**Student:** A Hermitian perturbation $E$ moves the eigenvalues of a Hermitian matrix by at most $\|E\|$. Why should a non-Hermitian matrix behave worse?

**Lecturer:** Its eigenvectors can be nearly parallel. Use the spectral norm and $\kappa(X)=\|X\|\,\|X^{-1}\|$. If $A=XDX^{-1}$ with $D=\mathrm{diag}(d_i)$, the Bauer–Fike theorem says that each eigenvalue $m$ of $A+E$ obeys

$$\delta\equiv\min_i|m-d_i|\le\kappa(X)\|E\|.$$

For $\delta>0$, write the perturbed eigenvector as $Xz$. Then $z=(m-D)^{-1}X^{-1}EXz$, and taking norms gives the bound.

**Student:** Show me a physical matrix with large $\kappa$.

**Lecturer:** Take the chain $-t(\psi_{n+1}+\psi_{n-1})=\varepsilon\psi_n$ with hopping $t>0$ and energy $\varepsilon=-2t\cos k$, where $0<k<\pi/2$. The lower band edge is $k\to0$. Write $c=\cos k$, $s=\sin k$. The transfer matrix advancing $(\psi_n+\psi_{n-1},\ \psi_n-\psi_{n-1})^T/\sqrt2$ by one site is

$$A=\begin{pmatrix}c&1+c\\c-1&c\end{pmatrix}.$$

Its eigenvalues are $d_\pm=c\pm is$, with unit right and left eigenvectors

$$x_\pm=\begin{pmatrix}\cos(k/2)\\\pm i\sin(k/2)\end{pmatrix},\qquad y_\pm=\begin{pmatrix}\sin(k/2)\\\pm i\cos(k/2)\end{pmatrix}.$$

With $X=(x_+,x_-)$ we get $XX^\dagger=\mathrm{diag}(1+c,1-c)$, so $\kappa(X)=\cot(k/2)=(1+c)/s$.

**Student:** But to first order a simple eigenvalue shifts by $y^\dagger Ex/y^\dagger x$. The worst case, $E\propto yx^\dagger$, gives the condition number $1/|y^\dagger x|=1/s$. Your bound is too large by a factor $1+c$.

**Lecturer:** It must also cover finite perturbations. Choose

$$E=\begin{pmatrix}0&0\\\eta&0\end{pmatrix},\qquad\|E\|=\eta=r(1-c),\qquad r>0.$$

The characteristic equation becomes

$$(m-c)^2=(1+c)(\eta-1+c)=s^2(r-1),$$

and the bound is $\kappa\eta=rs$. The actual distance is

$$\delta=\begin{cases}s\,(1-\sqrt{1-r}),&r\le1,\\ s\sqrt r,&r\ge1.\end{cases}$$

So $\delta/\kappa\eta$ rises from $1/2$ at small $r$ to $1$ at $r=1$, then falls as $r^{-1/2}$. At $r=1$ the eigenvalues merge at $m=c$ and the bound is attained: no smaller constant would do.

Compare the actual distance $\delta$ with the bound $\kappa\eta$ and with your first-order estimate $\eta/s$, plotted against $r$ at fixed $k=0.01$. At small $r$ the distance follows your estimate, but it then rises above it and touches the bound at $r=1$. Beyond the merger it grows only as $\sqrt r$ and eventually falls below both straight lines.

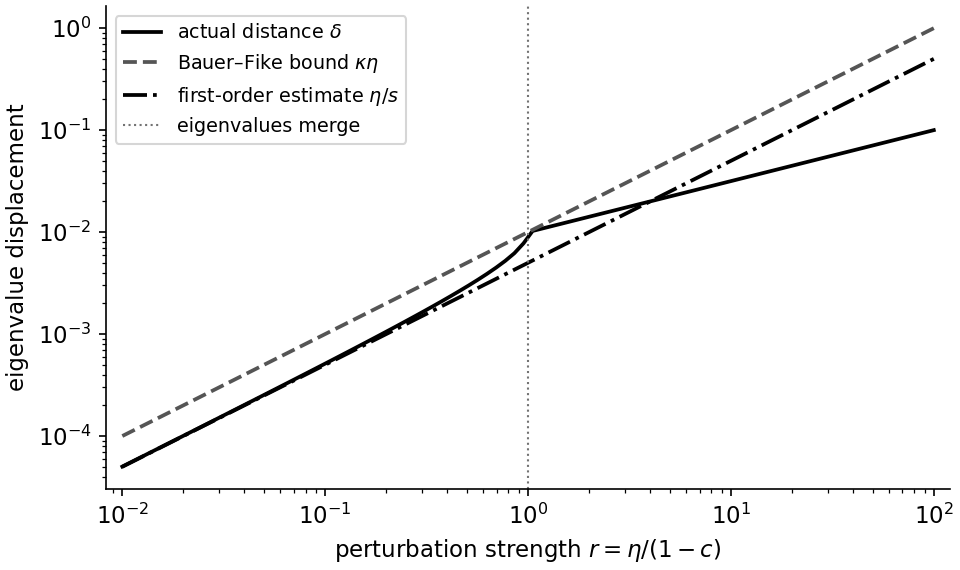

For $k=0.01$ we have $\kappa=200$ and $1/s=100$:

| $r$ | $\eta$ | distance $\delta$ | bound $\kappa\eta$ |
|---|---|---|---|
| 0.01 | 5.00 × 10⁻⁷ | 5.01 × 10⁻⁵ | 1.00 × 10⁻⁴ |
| 1 | 5.00 × 10⁻⁵ | 0.0100 | 0.0100 |
| 100 | 0.00500 | 0.100 | 1.00 |

**Student:** At the band edge $\kappa$ diverges. Do the eigenvalues then move infinitely far?

**Lecturer:** No, the theorem's premise is lost. At $k=0$,

$$A=\begin{pmatrix}1&2\\0&1\end{pmatrix}$$

has a single independent eigenvector and is similar to a Jordan block of size two. The characteristic equation gives $m=1\pm\sqrt{2\eta}$. A perturbation $\eta$ = 10⁻⁸ moves each eigenvalue by 1.41 × 10⁻⁴, which is 1.41 × 10⁴ times $\eta$.

Likewise, a Jordan block of size $p$ with eigenvalue $d$, ones above the diagonal and $\eta$ added in the lower left corner has $(m-d)^p=\eta$. Its eigenvalues move by $\|E\|^{1/p}$.

**Student:** Then I should distrust nonorthogonal basis sets, since $S^{-1}H$ need not be Hermitian either.

**Lecturer:** For Hermitian $H$ and positive definite overlap $S$, it is diagonalisable. Write $S^{-1/2}HS^{-1/2}=UDU^\dagger$ with $U$ unitary. Then $X=S^{-1/2}U$ diagonalises $S^{-1}H$, and $\kappa(X)=\kappa(S)^{1/2}$. Adding $E$ to $S^{-1}H$ therefore gives $\delta\le\kappa(S)^{1/2}\|E\|$.

Our chain contains this case:

$$A=c\,\mathbb 1+iS^{-1}H,\qquad S=\begin{pmatrix}1-c&0\\0&1+c\end{pmatrix},\qquad H=s^2\begin{pmatrix}0&-i\\i&0\end{pmatrix}.$$

Here $A$ shares its eigenvectors with $S^{-1}H$, and $\kappa(S)^{1/2}=\cot(k/2)$ reproduces our $\kappa(X)$. Approaching the band edge makes this $S$ singular.